# Contact resistivity from one current and one potential

Current $I$ enters a thin semiconductor layer at the front edge of a metal contact and leaks upward into the metal as it travels. How resistive is the interface itself, per unit area? That quantity, the specific contact resistivity $\rho_c$, isn't plotted below, but two readings fix it.

The curves come from a one-dimensional model with an ohmic interface, uniform coefficients and metal at a single potential. The inputs are rough typical values for nickel silicide on heavily doped n-type silicon. The contact has length $L = 200$ nm and width $W = 1000$ nm. With $R_s$ the sheet resistance of the layer, leakage and lateral resistance compete over the transfer length $L_T=\sqrt{\rho_c/R_s}$. Write $\lambda=L/L_T$.

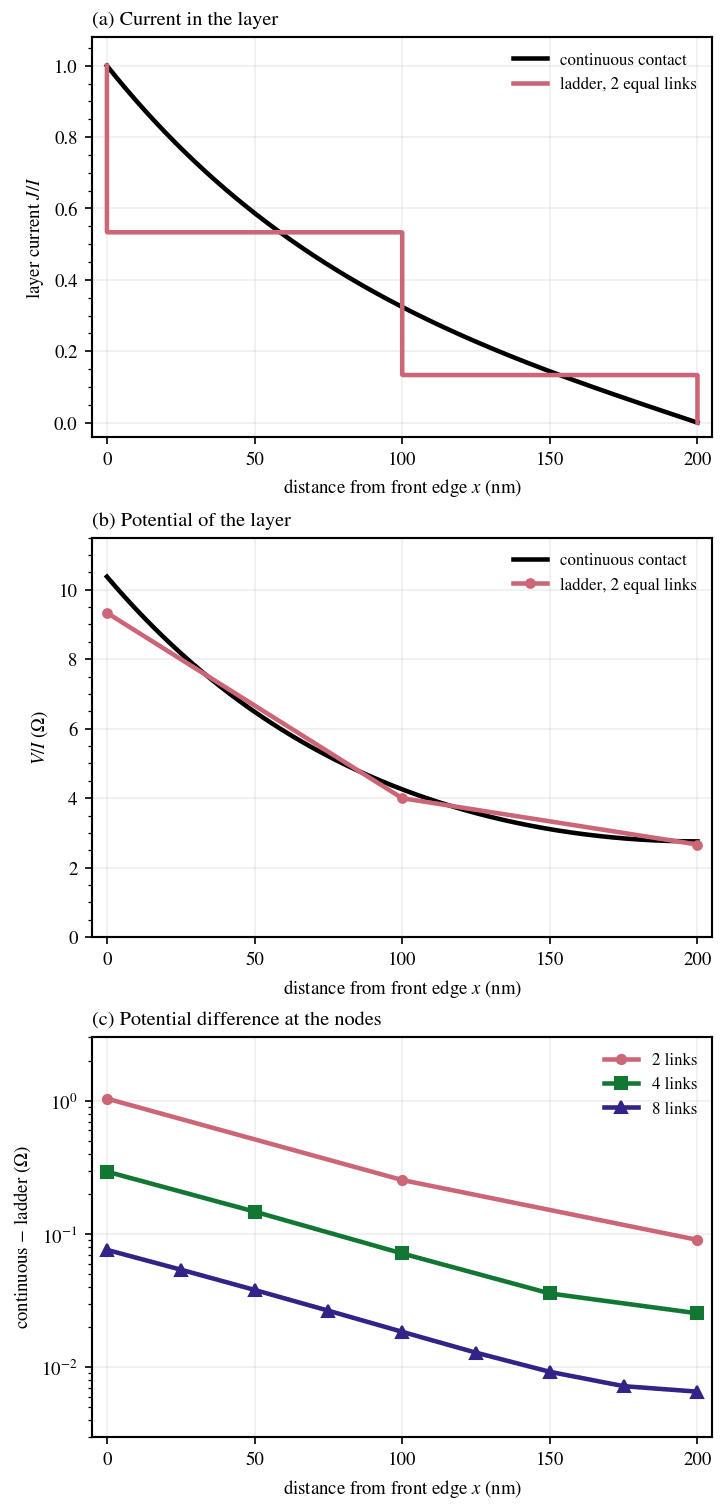

## Panel (a) gives a length

If the interface drained current evenly, the black curve would be a straight line and half the current would remain at mid-contact. The sag below one half measures $\lambda$. In this model the layer current $J$ follows $\sinh[(L-x)/L_T]/\sinh\lambda$, so at $x=L/2$

$$\frac{J}{I}=\frac{1}{2\cosh(\lambda/2)}.$$

I read $0.325\pm0.01$ at 100 nm. This gives $\lambda=1.99\pm0.08$, hence $L_T=100\pm4$ nm. No ohms have entered yet: the shape of the current fixes only the ratio $\rho_c/R_s$.

## Panel (b) gives the ohms

The front-edge potential divided by $I$ is the contact resistance $R$, and

$$R=\frac{\rho_c}{WL_T}\coth\lambda
\quad\Rightarrow\quad
\rho_c=RWL\,\frac{\tanh\lambda}{\lambda}.$$

The black curve starts at $R=10.4\pm0.1\ \Omega$. Therefore

$$\rho_c=10.4\times1000\times200\times\frac{0.963}{1.99}
\approx1.01\times10^{6}\ \Omega\,\mathrm{nm^2}.$$

The current reading contributes about 3.4% to the uncertainty and the potential reading about 1%. Combined in quadrature,

$$\rho_c=(1.01\pm0.04)\times10^{-8}\ \Omega\,\mathrm{cm^2}.$$

The far end of the same curve offers a test, since it played no part in the estimate. The model requires $V(L)/I=R/\cosh\lambda$, which is $2.8\pm0.2\ \Omega$ with these readings. Compare that with the height of the black curve at 200 nm.

For data from a real layer, the same formulas would return slightly too much. Current must also climb through the layer's thickness $t$, which acts roughly like an extra $R_st^2/3$ in $\rho_c$. With $R_s=\rho_c/L_T^2\approx100\ \Omega$ per square and $t=50$ nm, the addition is about 8% of $\rho_c$, twice the reading uncertainty.

## Panel (c) sets the mesh

Suppose the potential came from a resistor ladder instead of the continuous solution. A ladder gathers the interface conductance at its nodes, and the salmon trace in (a) shows the consequence: at $x=0$ it falls vertically. Nearly half the current enters the metal there without crossing any of the layer. The rear node shifts conductance the other way, but handles much less current. The net result is a front potential that is too low.

With $\lambda$ held at its value from (a), $\rho_c$ is proportional to $R$, so a fractional error in the front potential passes straight into $\rho_c$. Only the leftmost markers in (c) matter for this. Imagine a horizontal line at $0.1\ \Omega$, the uncertainty of the reading in (b). A ladder whose first marker lies below that line adds less error than the eye does; one of the three qualifies.

The spacing of those first markers tells how quickly refinement pays. Each doubling of the number of links lowers the error by nearly a factor of four, as expected when the leading error varies as the square of the link length. Halving the reading uncertainty in $R$ would therefore call for only about $\sqrt2$ times as many links to keep the mesh error in step.